CLOSED OXYGEN POTENTIAL OF A CO₂–H₂ BUFFER

A mixture of CO₂ and H₂ fixes an oxygen pressure once it has reacted to equilibrium. The feed contains neither CO nor H₂O, so the ratio H₂O/H₂ that sets the oxygen pressure must be found from the reaction itself. This text derives that ratio from the feed amounts, converts it into an oxygen potential, and compares the potential with the reduction limit of an oxide.

1. PREMISES AND CONVENTIONS

The feed is c mol of CO₂ and h mol of H₂, both positive. The following premises hold throughout.

(a) The gas is closed: it exchanges no atoms with its surroundings. It reaches equilibrium at a uniform temperature T and a fixed total pressure P.

(b) The gas is ideal. Species i has the chemical potential

μᵢ = μᵢ°(T) + RT ln(pᵢ/p°),

where pᵢ is its partial pressure and p° = 1 bar is the standard pressure.

(c) The atom balance contains CO₂, H₂, CO and H₂O. Methane and solid carbon do not form. Free O₂ is in equilibrium with the gas, but its amount is left out of the atom balance. Section 8 derives the first-order effect of this omission.

(d) An oxide in contact with the gas neither releases nor takes up oxygen. Section 9 derives the condition under which this is consistent with equilibrium.

For a steady stream that reaches equilibrium without exchanging atoms with its surroundings, c and h can be read as molar flow rates. The balances below keep their form, because every term is then an amount per unit time.

2. EQUILIBRIUM OF THE EXCHANGE REACTION

Oxygen passes from carbon to hydrogen in the reaction

CO₂ + H₂ = CO + H₂O.

Let x be its extent in mol. Each mole of extent consumes one mole of each reactant and forms one mole of each product, so the amounts are

n(CO₂) = c − x
n(H₂) = h − x
n(CO) = x
n(H₂O) = x.

All four amounts are non-negative when 0 ≤ x ≤ m, where m is the smaller of c and h. Their sum is c + h, independent of x.

At fixed T and P the Gibbs energy G changes by dG = Σ μᵢ dnᵢ. Hence

dG/dx = μ(CO) + μ(H₂O) − μ(CO₂) − μ(H₂).

As x approaches 0, the logarithms in μ(CO) and μ(H₂O) go to −∞, and so does dG/dx. As x approaches m, the logarithm of at least one reactant goes to −∞, and dG/dx goes to +∞. The minimum of G therefore lies inside the interval, where dG/dx = 0.

Let ΔG° be the standard Gibbs energy of the reaction, and define K = exp(−ΔG°/RT). Inserting the ideal-gas potentials into dG/dx = 0 gives

K = p(CO) p(H₂O) / [p(CO₂) p(H₂)].

The standard pressure cancels because there are two gas molecules on each side. Each partial pressure is pᵢ = nᵢP/(c + h), and the common factor P/(c + h) cancels for the same reason. What remains is

x² = K(h − x)(c − x). (1)

The extent thus depends on T through K and on the feed amounts, but not on P. An inert diluent of amount b changes the common factor to P/(c + h + b), which also cancels.

3. ONE PHYSICAL ROOT AND ITS CLOSED FORM

Define g(x) = x² − K(h − x)(c − x). On the interval from 0 to m, x² increases, while both factors h − x and c − x are non-negative and decrease. Hence g increases. At the ends, g(0) = −Kch < 0 and g(m) = m² > 0. Equation (1) therefore has exactly one root between 0 and m.

To find it, expand (1):

(K − 1)x² − K(c + h)x + Kch = 0.

The coefficient of x² vanishes at K = 1, so the usual quadratic formula would need a separate case there. Division by x² avoids this. With v = 1/x,

Kch v² − K(c + h)v + (K − 1) = 0.

The leading coefficient Kch is positive for every K > 0. The discriminant is

D = K²(c + h)² − 4(K − 1)Kch
  = K²(c − h)² + 4Kch,

where (c + h)² − 4ch = (c − h)² was used. Both terms of the last line are non-negative and the second is positive, so D > 0. Taking the plus sign for v and inverting gives

x = 2Kch / [K(c + h) + √D]. (2)

It remains to show that this sign belongs to the physical root. From D > K²(c − h)² follows √D > K|c − h|. The denominator of (2) therefore exceeds K(c + h + |c − h|), which equals twice the product of K and the larger of c and h. The numerator is twice the product of K, the larger amount and the smaller amount. Hence 0 < x < m. Since the interval holds one root, (2) is that root.

4. FROM THE EXTENT TO THE OXYGEN PRESSURE

Free oxygen is linked to the gas by the dissociation of water vapour,

H₂O = H₂ + ½ O₂,

with standard Gibbs energy ΔG_d° and constant K_d = exp(−ΔG_d°/RT). The condition μ(H₂O) = μ(H₂) + ½ μ(O₂) gives

K_d = [p(H₂)/p(H₂O)] [p(O₂)/p°]^½. (3)

The ratio of partial pressures equals the ratio of amounts:

p(H₂O)/p(H₂) = x/(h − x).

Solving (3) for the oxygen pressure yields

p(O₂)/p° = [K_d x/(h − x)]². (4)

The square comes from the half molecule of O₂ in the dissociation reaction.

The oxygen potential is defined here relative to O₂ gas at p° and the same temperature:

Δμ(O₂) = RT ln[p(O₂)/p°].

Taking the logarithm of (4) and using ln K_d = −ΔG_d°/RT gives

Δμ(O₂) = −2ΔG_d° + 2RT ln[x/(h − x)]. (5)

The first term is the potential at equal amounts of H₂O and H₂. The second term is the shift caused by their actual ratio.

5. A DIRECT FORMULA IN THE FEED RATIO

Equation (4) needs the ratio x/(h − x) rather than x itself. Define

q = x/(h − x) and ρ = c/h.

Solving the first definition for x gives x/h = q/(1 + q), so that (h − x)/h = 1/(1 + q). Divide (1) by h² and insert these expressions:

q²/(1 + q)² = K [1/(1 + q)] [ρ − q/(1 + q)].

Multiplication by (1 + q)² gives

q² = K[ρ(1 + q) − q],

or, in standard form,

q² − K(ρ − 1)q − Kρ = 0. (6)

The product of the two roots is −Kρ, which is negative. One root is therefore positive and the other negative. Since q is a ratio of positive amounts, it is the positive root:

q = ½{K(ρ − 1) + √[K²(ρ − 1)² + 4Kρ]}. (7)

The closed oxygen pressure follows as

p(O₂)/p° = K_d² q². (8)

Equations (7) and (8) contain the feed through the ratio ρ alone. Doubling both feed amounts leaves the oxygen pressure unchanged.

6. CONSISTENCY WITH THE CARBON PAIR

The same oxygen pressure must follow from CO and CO₂. For the reaction

CO₂ = CO + ½ O₂,

let the standard Gibbs energy be ΔG_c° and the constant K_c = exp(−ΔG_c°/RT). Equilibrium requires

[p(O₂)/p°]^½ = K_c (c − x)/x. (9)

Subtracting the dissociation of water from the dissociation of CO₂ leaves CO₂ + H₂ = CO + H₂O. Standard Gibbs energies subtract in the same way, so

ΔG° = ΔG_c° − ΔG_d° and K = K_c/K_d. (10)

Insert K_c = K K_d into (9). Equation (1), divided by x(h − x), reads K(c − x)/x = x/(h − x). The right side of (9) thus becomes K_d x/(h − x), which is the square root of (4). The hydrogen pair and the carbon pair give one and the same oxygen pressure.

Relation (10) also shows that two of the three constants can be chosen independently. The third then follows.

7. LIMITS AND SENSITIVITY TO THE FEED RATIO

Four special cases show how (7) behaves.

Equal feeds, ρ = 1: equation (6) reduces to q² = K, so q = √K.

Equal stability, K = 1: the square root in (7) becomes √[(ρ − 1)² + 4ρ] = ρ + 1, so q = ρ. The ratio H₂O/H₂ then equals the feed ratio CO₂/H₂.

Little CO₂, ρ → 0: q also tends to 0. The term q² in (6) is then of second order, and the first-order terms give Kq = Kρ. Hence q/ρ → 1. In this limit each CO₂ molecule supplies one H₂O molecule.

Much CO₂, ρ → ∞: the leading terms of (6) give q² = Kρq, hence q/ρ → K.

For small changes of the feed ratio, the slope of q gives the first-order response. Differentiate (6) with respect to ρ at fixed K:

[2q − K(ρ − 1)] dq/dρ = K(1 + q).

Division of (6) by q gives K(ρ − 1) = q − Kρ/q. The bracket is therefore q + Kρ/q, which is positive, and

dq/dρ = K(1 + q)/(q + Kρ/q) > 0.

A larger share of CO₂ raises the oxygen pressure. Since p(O₂) is proportional to q² at fixed T, its logarithmic sensitivity is

S = d ln p(O₂)/d ln ρ = 2Kρ(1 + q)/(q² + Kρ). (11)

A small relative error ε of the feed ratio changes the oxygen pressure by the relative amount Sε, to first order in ε.

The value of S can be compared with 2. From (11), S > 2 requires Kρ(1 + q) > q² + Kρ, which simplifies to Kρ > q. At the trial value q = Kρ, the left side of (6) equals Kρ(K − 1). For K > 1 this is positive, so the trial value lies above the positive root, and Kρ > q holds. For K > 1 the oxygen pressure therefore responds more than quadratically to the feed ratio. For K = 1 the response is quadratic, because q = ρ.

8. EFFECT OF THE OMITTED FREE OXYGEN

Now let the gas contain z mol of free O₂, a mol of CO and w mol of H₂O. Carbon conservation leaves c − a mol of CO₂, and hydrogen conservation leaves h − w mol of H₂. Conservation of oxygen atoms reads

2(c − a) + a + w + 2z = 2c, or a − w = 2z. (12)

Write r = [p(O₂)/p°]^½. The two dissociation equilibria give w/(h − w) = r/K_d and a/(c − a) = K_c/r. Solving for the amounts,

w = h r/(r + K_d) and a = c K_c/(r + K_c).

As r grows, a falls and w rises, so a − w decreases. The closed result (4) is the point where a − w = 0 and a = w = x. With free oxygen present, z > 0 and (12) demands a − w > 0. This places r below its closed value. Omitting free O₂ from the balance therefore overstates the oxygen pressure.

The size of the shift follows by linearising. Differentiation gives

da/d ln r = −a(1 − a/c)
dw/d ln r = w(1 − w/h).

At a = w = x the difference a − w has the slope −x(2 − x/c − x/h) with respect to ln r. Setting the slope times δ ln r equal to 2z, and using δ ln p(O₂) = 2 δ ln r, gives

δ ln p(O₂) = −4z/[x(2 − x/c − x/h)]. (13)

The total amount of gas is c + h + z, so the mole fraction of O₂ is z/(c + h + z) = p(O₂)/P. To first order this means z = (c + h)p(O₂)/P, with p(O₂) taken from (4). The total pressure, which had cancelled from (4), enters through this correction.

9. CONDITION FOR AN UNREDUCED OXIDE

Consider a model oxide Nb₂O₅ whose one reduction step is assumed to be

Nb₂O₅ = 2 NbO₂ + ½ O₂,

with standard Gibbs energy ΔG_s°. Both solids are taken as pure, stoichiometric phases of unit activity, and niobium is taken to form no gas species. The pressure dependence of the solid potentials is left out of the model.

If the solid at first contains no NbO₂, its reduction can proceed in the forward direction alone. The Gibbs energy change per mole of reduction is

ΔG_s° + ½ Δμ(O₂).

If this is positive, a small amount of reduction raises the total Gibbs energy. The Gibbs energy of an ideal gas mixture is a convex function of its amounts, and the pure solids contribute linear terms. The local condition therefore secures the global minimum, and Nb₂O₅ remains unreduced. The gas then keeps its feed atoms, as premise (d) requires.

Setting the expression to zero gives the threshold pressure

p*(O₂)/p° = exp(−2ΔG_s°/RT). (14)

Above it, the model oxide is stable against this reduction. By (8), the corresponding threshold of the ratio H₂O/H₂ is the square root of (14) divided by K_d:

q* = exp[(ΔG_d° − ΔG_s°)/RT]. (15)

To translate q* into a feed ratio, solve (6) for ρ. Collecting the terms with ρ gives Kρ(1 + q) = q² + Kq, hence

ρ* = q*(q* + K)/[K(1 + q*)]. (16)

Because q increases with ρ, every feed ratio above ρ* keeps the oxygen pressure above the threshold.

10. NUMERICAL ILLUSTRATION: CO₂:H₂ = 3 AT 1400 K OVER Nb₂O₅

Take h = 1 mol, ρ = 3, T = 1400 K and P = 1 bar. The three standard Gibbs energies at this temperature are assumed, round model parameters:

ΔG_d° = 170 kJ/mol for H₂O = H₂ + ½ O₂
ΔG_c° = 161 kJ/mol for CO₂ = CO + ½ O₂
ΔG_s° = 205 kJ/mol for Nb₂O₅ = 2 NbO₂ + ½ O₂.

All results below belong to this model and are not measured properties of the real gas or of real Nb₂O₅.

Step 1: constants. Relation (10) gives ΔG° = −9 kJ/mol and K = 2.167. The dissociation constant of water vapour is K_d = 4.54 × 10⁻⁷.

Step 2: ratio. The two parts of (7) are

K(ρ − 1) = 4.333
√[K²(ρ − 1)² + 4Kρ] = 6.692.

Half their sum is q = p(H₂O)/p(H₂) = 5.512.

Step 3: composition. The extent is x = hq/(1 + q) = 0.8464 mol. Division of the four amounts by c + h = 4 mol gives the mole fractions:

CO₂: 0.538
H₂: 0.0384
CO: 0.212
H₂O: 0.212

Step 4: oxygen pressure and potential. Equation (8) gives

p(O₂) = 6.27 × 10⁻¹² bar.

Its logarithm is log₁₀[p(O₂)/p°] = -11.20, and the oxygen potential is Δμ(O₂) = −300.3 kJ/mol.

Step 5: sensitivity. Equation (11) gives S = 2.30. An error of 1 % in the feed ratio changes the oxygen pressure by 2.30 %, to first order.

Step 6: free oxygen. Equation (13) gives a fractional decrease of p(O₂) by 1.4 × 10⁻¹⁰. This is less than one part per million, so the omission of free O₂ does not alter the printed digits of the pressure at their stated precision.

Step 7: oxide. The reduction threshold (14) is p*(O₂) = 5.05 × 10⁻¹⁶ bar, which lies below the buffer pressure. The Gibbs energy change for reduction in the buffer is ΔG_s° + ½ Δμ(O₂) = 54.9 kJ/mol and is positive. From (15) and (16), the threshold ratios are q* = 0.0494 and ρ* = 0.0482. The feed ratio 3 exceeds ρ*, so the model Nb₂O₅ stays unreduced and premise (d) is satisfied. The closed buffer holds the model oxide at p(O₂) = 6.27 × 10⁻¹² bar.

How much CO₂ must the feed contain to keep the model oxide unreduced? The figure shows the closed oxygen pressure (8) against the feed ratio ρ, with T = 1400 K and the three assumed standard Gibbs energies held fixed. The pressure rises with ρ and crosses the reduction threshold at ρ* = 0.0482, far below the feed ratio 3 of the example.

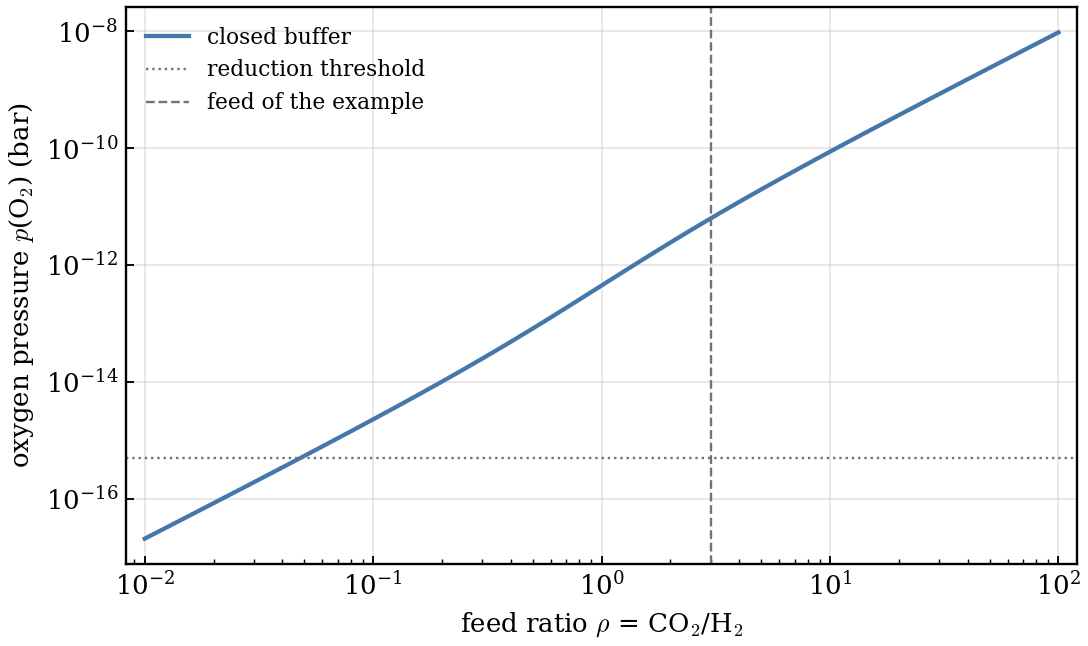

